A WRONG ATTEMPT: THE GEOMETRIC MIXING ANGLE CARRIED FROM A 2pns TO A 6pns SERIES WITH J = 1

The attempt in section 2 is wrong. It takes the angle of 35.3° that relates LS to jj coupling and uses it as the mixing angle of the short-range eigenchannels of a lead-like series, without testing the premise that makes the two angles equal. It misplaces the autoionizing resonances of my lead-like model by 2.9 times their width. The same slip in my carbon-like 2pns model costs 0.012 of a width.

1. Premises and conventions

The ion core is singly charged and infinitely heavy. It has one p electron outside closed shells, with orbital momentum l_c = 1, spin s_c = 1/2 and total momentum j_c = 1/2 or 3/2. The Rydberg electron has l = 0 and j = s = 1/2. For J = 1 there are two channels. Channel 1 has j_c = 1/2 and threshold I₁; channel 2 has j_c = 3/2 and threshold I₂ = I₁ + Δ, with Δ > 0. For J = 0 there is one channel, built on j_c = 1/2, and for J = 2 there is one, built on j_c = 3/2. I admit no other channels.

I use two model systems. The carbon-like one stands for 2pns and has an assumed splitting Δ = 8 meV. The lead-like one stands for 6pns and has an assumed splitting Δ = 1.8 eV. Their other parameters are the same. No measured value enters, so the numbers below belong to these models and not to the real atoms.

At total energy E the Rydberg electron has the energy εᵢ = E − Iᵢ in channel i. Outside a core radius it moves in a pure Coulomb field. There, solution k has in channel i the radial function fᵢδᵢₖ − gᵢKᵢₖ, where fᵢ and gᵢ are the energy-normalized regular and irregular Coulomb functions at εᵢ. The reaction matrix K is real and symmetric. I choose signs so that a single channel has K = tan πμ and bound levels at tan πν + K = 0, with ε = −Ry/ν² and Ry the Rydberg energy. Then ν = n − μ with integer n. I quote quantum defects μ modulo 1.

A real symmetric two-channel matrix with K₁₂ > 0 is fixed by its eigenvalues t₊ > t₋ and an angle θ between 0 and π/2. With the eigenvectors (cos θ, sin θ) for t₊ and (−sin θ, cos θ) for t₋,

(1) K₁₁ + K₂₂ = t₊ + t₋,
    K₁₁ − K₂₂ = (t₊ − t₋) cos 2θ,
    2·K₁₂ = (t₊ − t₋) sin 2θ.

I call these eigenvectors the eigenchannels and θ the mixing angle.

My target is the position and width of the J = 1 resonances between the thresholds, where channel 1 is open and channel 2 is closed. Let ν refer to I₂. A combination of the two solutions with coefficients c₁ and c₂ decays in channel 2 if K₁₂c₁ + (K₂₂ + tan πν)c₂ = 0. Eliminating c₂ gives the phase shift ξ of the open channel:

(2) tan ξ = K₁₁ − K₁₂²/(K₂₂ + tan πν).

A resonance is a pole of exp(2iξ) = (1 + i tan ξ)/(1 − i tan ξ), so it lies at tan ξ = −i. Solving (2) there gives tan πν = −(A + iB), with

(3) B = K₁₂²/(1 + K₁₁²),  A = K₂₂ − K₁₁B.

I write the pole as ν = n − μ_r − iγ/2, so that tan π(μ_r + iγ/2) = A + iB. For A² + B² < 1, which holds in each case evaluated below, the real and imaginary parts are

(4) μ_r = arctan[2·A/(1 − A² − B²)]/(2π),
    γ = artanh[2·B/(1 + A² + B²)]/π.

I take the limit of large n, in which K is evaluated at E = I₂. Since dE/dν = 2|ε₂|/ν, the full width is Γ = 2γ|ε₂|/ν. A decrease of μ_r raises the resonance, and that decrease divided by γ is the displacement in units of the width.

2. The attempt (wrong)

Step A. I recouple the angular momenta, with Condon–Shortley phases. The overlap of the jj state (l_c s_c)j_c, (l s)j with the LS state (l_c l)L, (s_c s)S is √[(2·j_c + 1)(2·j + 1)(2·L + 1)(2·S + 1)] times the 9j symbol with rows (l_c, s_c, j_c), (l, s, j) and (L, S, J). For l = 0 and L = J = 1 it reduces to −√[(2·j_c + 1)(2·S + 1)] times the 6j symbol {1, 1/2, j_c; 1/2, 1, S}. The four values give

(5) |³P₁⟩ = √(2/3) |1⟩ + √(1/3) |2⟩,
    |¹P₁⟩ = −√(1/3) |1⟩ + √(2/3) |2⟩.

This is a rotation through the geometric angle θ₀, with tan θ₀ = 1/√2, cos 2θ₀ = 1/3 and θ₀ = 35.26°.

Step B. Suppose that spin–orbit coupling is dropped inside the core radius, so that the two channels count as degenerate out to that radius, and that the difference between the two channels' Coulomb functions at that radius, in value and in slope, is neglected. The short-range problem, together with the matching that defines K, is then invariant under separate rotations of the orbital and the spin variables. K is diagonal in the LS basis and independent of J, with elements t₁ = tan πμ₁ for the singlet and t₃ = tan πμ₃ for the triplet. The frame transformation Kᵢₖ = Σ ⟨i|LS⟩ tan πμ_LS ⟨LS|k⟩, summed over the two terms, gives with (5)

(6) K₁₁ = (t₁ + 2t₃)/3,
    K₂₂ = (2t₁ + t₃)/3,
    K₁₂ = √2 (t₃ − t₁)/3.

For t₃ > t₁ this is (1) with t₊ = t₃, t₋ = t₁ and θ = θ₀. Reversing the phase of either channel reverses the sign of K₁₂ and leaves (2) unchanged.

Step C (the wrong step). I argue that θ₀ contains no radial integral and no nuclear charge, and that Δ is already accounted for by the two thresholds. I conclude that the eigenchannels of the lead-like series also lie at θ₀, and that its two eigenvalues are the singlet and triplet tangents.

Step D. The short-range model, which is written out in section 5, gives the lead-like series the eigenvalues t₋ = 0.1267 and t₊ = 0.2846 at E = I₂. The corresponding eigenchannel defects are 0.0401 and 0.0883. I take these two eigenvalues, ignore the eigenvectors, and put t₁ = t₋ and t₃ = t₊ into (6). With primes marking the results of the attempt,

K′₁₁ = 0.2320,  K′₂₂ = 0.1793,  K′₁₂ = 0.0744.

Step E. Equations (3) and (4) give the wrong answer

μ′_r = 0.0561,  γ′ = 0.00324.

The trace and determinant of K′ agree with those of the model. That agreement is no test of step C, because the trace is t₊ + t₋ and the determinant is t₊t₋ for any θ.

3. The symptom

Step C has a consequence outside J = 1. A state with L = 1 and S = 0 has J = 1, so the J = 0 and J = 2 channels are pure triplets, ³P₀ and ³P₂. Call their single-channel reaction matrices k₀ and k₂. Under the premise of step B the triplet tangent does not depend on J. Reading t₊ as that tangent therefore requires

(7) k₀ = k₂ = t₊ at the same total energy.

At E = I₂, k₀ is the tangent of the phase shift in the J = 0 continuum at ε₁ = Δ, and k₂ is tan πμ at the limit of the J = 2 series. The lead-like model gives

J = 0: k₀ = 0.2529, defect 0.0789
J = 1, supposed triplet: t₊ = 0.2846, defect 0.0883
J = 2: k₂ = 0.3249, defect 0.1000

The three numbers that (7) requires to be equal are all different. Exchanging the labels singlet and triplet cannot repair this, since k₀ differs from k₂ whichever eigenvalue I call the triplet.

The scale on which to judge the discrepancy is t₊ − t₋, because by (1) that difference carries the whole coupling between the channels. I find |k₀ − k₂| = 0.46 (t₊ − t₋). The short-range dynamics thus distinguishes the two core levels, and the attempt has no parameter to describe that.

4. The faulty line

The fault is in step C. Step A is a statement about two bases and stands as it is. Step B is a conditional statement and stands with its condition. The angle θ₀ says how the LS basis lies relative to the jj basis, whereas θ says how the eigenvectors of K lie relative to the jj basis. Step C equates the two after the condition of step B has been dropped.

To see what was imposed, I use the projector P = |¹P₁⟩⟨¹P₁|. By (5) its elements are P₁₁ = 1/3, P₂₂ = 2/3 and P₁₂ = −√2/3. The LS states are eigenvectors of K if and only if K commutes with P. The commutator is antisymmetric, and its one independent element is

(8) (KP − PK)₁₂ = [K₁₂ − √2 (K₁₁ − K₂₂)]/3.

K has three independent elements, and its eigenvalues fix two combinations of them. Step C supplies the third by setting (8) to zero. Putting I₁ and I₂ into the Coulomb functions does not justify that: it accounts for the spin–orbit energy of the core while the Rydberg electron is outside the core radius, and it places no condition on K.

5. The mended derivation

I now keep the spin–orbit energy of the core while the Rydberg electron is inside the core radius too. The model has three premises.

First, the Rydberg electron feels a central short-range potential that is independent of spin and the same for both core levels. This potential by itself does not couple the channels. Each channel is then the same one-electron problem taken at its own energy εᵢ, so K is diagonal in the jj basis, with elements t(ε₁) and t(ε₂) of a single function t.

Second, this function is linear over the energies needed: t(ε) = t₃ + σε.

Third, exchange adds to K the energy-independent term −dP, with d = t₃ − t₁ > 0. It acts on the singlet and vanishes on the triplets.

Here t₁ = tan πμ₁ and t₃ = tan πμ₃ are the singlet and triplet tangents that the model has at threshold when Δ = 0. For both systems I assume μ₁ = 0.05, μ₃ = 0.10 and a slope σ = −0.04 per eV. These give t₁ = 0.1584, t₃ = 0.3249 and d = 0.1665.

The J = 0 and J = 2 channels have no singlet part, so

(9) k₀ = t₃ + σε₁,  k₂ = t₃ + σε₂,  η ≡ k₀ − k₂ = σΔ.

The last equality follows from ε₁ − ε₂ = Δ. For J = 1 the same diagonal terms appear together with −dP:

(10) K₁₁ = k₀ − d/3,  K₂₂ = k₂ − 2d/3,  K₁₂ = √2 d/3.

For σ = 0 this is (6). For Δ = 0 it is (6) with both tangents shifted by σε. In general, inserting (10) in (8) gives −√2 η/3, so the LS states cease to be eigenchannels as soon as σΔ is different from zero.

I define the dimensionless parameter x = η/d = σΔ/d. From (10), K₁₁ − K₂₂ = d(1 + 3x)/3 and 2·K₁₂ = 2√2 d/3. Squaring and adding the last two equations of (1) gives

(11) t₊ − t₋ = dρ,  ρ = √(1 + 2x/3 + x²),
     t± = (k₀ + k₂ − d ± dρ)/2.

Dividing those two equations by dρ gives the mixing angle:

(12) cos 2θ = (1 + 3x)/(3ρ),  sin 2θ = 2√2/(3ρ).

The total energy has dropped out of θ, because a change of E adds a multiple of the unit matrix to K. Differentiation gives dθ/dx = −√2/(3ρ²), which is negative for all x. The angle therefore passes through θ₀ once, at x = 0. It tends to 0 for x → +∞ and to π/2 for x → −∞, and in both limits the eigenchannels are the jj channels themselves.

Subtracting 2θ₀ from 2θ with the addition formulas, I obtain

(13) tan 2(θ − θ₀) = −2√2 x/(3 + x),
     w = sin²(θ − θ₀) = [1 − (3 + x)/(3ρ)]/2.

Here w is the triplet weight in the eigenchannel that the attempt called a pure singlet.

The symptom follows from (10) as well. The determinant of K − λ, with λ times the unit matrix subtracted, equals dη/3 at λ = k₀ and −2dη/3 at λ = k₂. For η ≠ 0 these values have opposite signs, so one eigenvalue lies strictly between k₀ and k₂ and equals neither. This is the pattern found in section 3.

The quantities that exposed the error also repair it. The trace of (10) gives d = k₀ + k₂ − t₊ − t₋, and (1) then gives

(14) cos 2θ = (d/3 + k₀ − k₂)/(t₊ − t₋).

Within the three premises, the J = 0 and J = 2 channels thus supply the number that the two J = 1 eigenvalues leave open, with no separate knowledge of σ. Four quantities determine the three parameters k₀, k₂ and d, and the relation (t₊ − t₋)² = d² + 2dη/3 + η² remains as a check.

For the lead-like model, (14) gives θ = 48.0°. The mended matrix at E = I₂ is

K₁₁ = 0.1974,  K₂₂ = 0.2139,  K₁₂ = 0.0785,

and (3) and (4) give

μ_r = 0.0667,  γ = 0.00361.

The attempt had K′₁₁ > K′₂₂, while the mended matrix has K₁₁ < K₂₂. It got even the order of the diagonal elements wrong.

6. The size of the error

The attempt keeps the eigenvalues (11) and replaces θ by θ₀. Using (1) for both angles and subtracting, I find

(15) K′₂₂ − K₂₂ = −(K′₁₁ − K₁₁) = d(1 + 3x − ρ)/6,
     K′₁₂/K₁₂ = ρ.

Since ρ = 1 + x/3 to first order in x, the leading terms of (13) and (15) are

(16) θ − θ₀ ≈ −√2 x/3,  w ≈ 2x²/9,
     K′₂₂ − K₂₂ ≈ 4η/9,  K′₁₂/K₁₂ − 1 ≈ x/3.

The following values come from the full formulas (3), (4) and (9) to (13), at E = I₂. In each line the carbon-like 2pns value stands first and the lead-like 6pns value second.

η = σΔ:  −3.20 × 10⁻⁴;  −0.0720
x = η/d:  −0.00192;  −0.432
mixing angle θ:  35.32°;  48.00°
θ − θ₀:  0.0519°;  12.7°
triplet weight w:  8.22 × 10⁻⁷;  0.0486
wrong defect μ′_r:  0.066563;  0.056111
mended defect μ_r:  0.066606;  0.066720
wrong reduced width γ′:  0.003496;  0.003243
mended reduced width γ:  0.003501;  0.003613
displacement in widths, (μ_r − μ′_r)/γ:  0.0123;  2.94

In both models the attempt puts the resonances too high and makes them too narrow. In the lead-like model the width is short by 10 percent, and the displacement exceeds two full widths.

In the carbon-like 2pns J = 1 series the angle is off by 0.052°, the width is short by 0.13 percent, and the defect is too small by 4.30 × 10⁻⁵. I can trace this last error to K₂₂. Keeping the change of that element alone and using μ_r ≈ (arctan K₂₂)/π, I get from (16)

μ_r − μ′_r ≈ −4η/[9π(1 + K₂₂²)] = 4.33 × 10⁻⁵,

which differs from the full result by 0.8 percent. The displacement is less than a fiftieth of a width. Success at that level in the carbon-like series says nothing in favour of step C for the lead-like one, whose x is 225 times as large.

A correct coupling element would not vindicate step C either. At x = −2/3, equation (11) gives ρ = 1, so the attempt reproduces K₁₂. Yet (12) gives cos 2θ = −1/3 there, which means θ = π/2 − θ₀ = 54.7°, and the attempt interchanges K₁₁ and K₂₂.

Finally I turn (13) into a condition for using the geometric angle. For negative x, as in these models, θ exceeds θ₀ and grows with |x|. It stays within a tolerance φ < π/4 of θ₀ if

(17) |σ|Δ/d ≤ 3 tan 2φ/(2√2 + tan 2φ).

For φ = 1° the right side is 0.0366. With the assumed σ and d this requires Δ ≤ 152 meV, which the carbon-like model satisfies and the lead-like model violates. At the carbon-like splitting the same condition requires d ≥ 0.00875, so a small Δ does not secure the geometric angle if the singlet and triplet tangents lie closer together than that. Within the three premises of section 5, the error of the angle is set by the ratio σΔ/(t₃ − t₁), and the LS frame transformation (6) is the limit in which that ratio vanishes.

The mixing angle θ from (12) and its first-order form from (16) are plotted against the core splitting Δ, with σ = −0.04 per eV and d = 0.1665 held fixed; the attempt uses the horizontal line θ₀ at every Δ. The carbon-like model, the point at Δ = 8 meV, lies almost on that line. The angle leaves the tolerance of 1° at Δ = 152 meV and reaches 48.0° at the lead-like point, Δ = 1.8 eV.

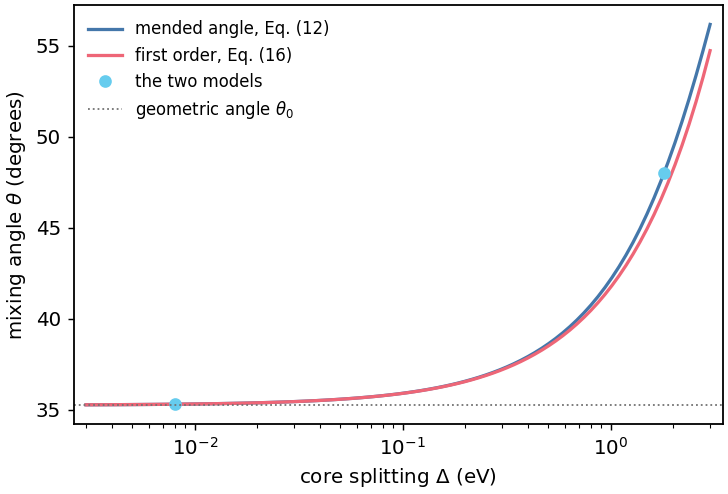

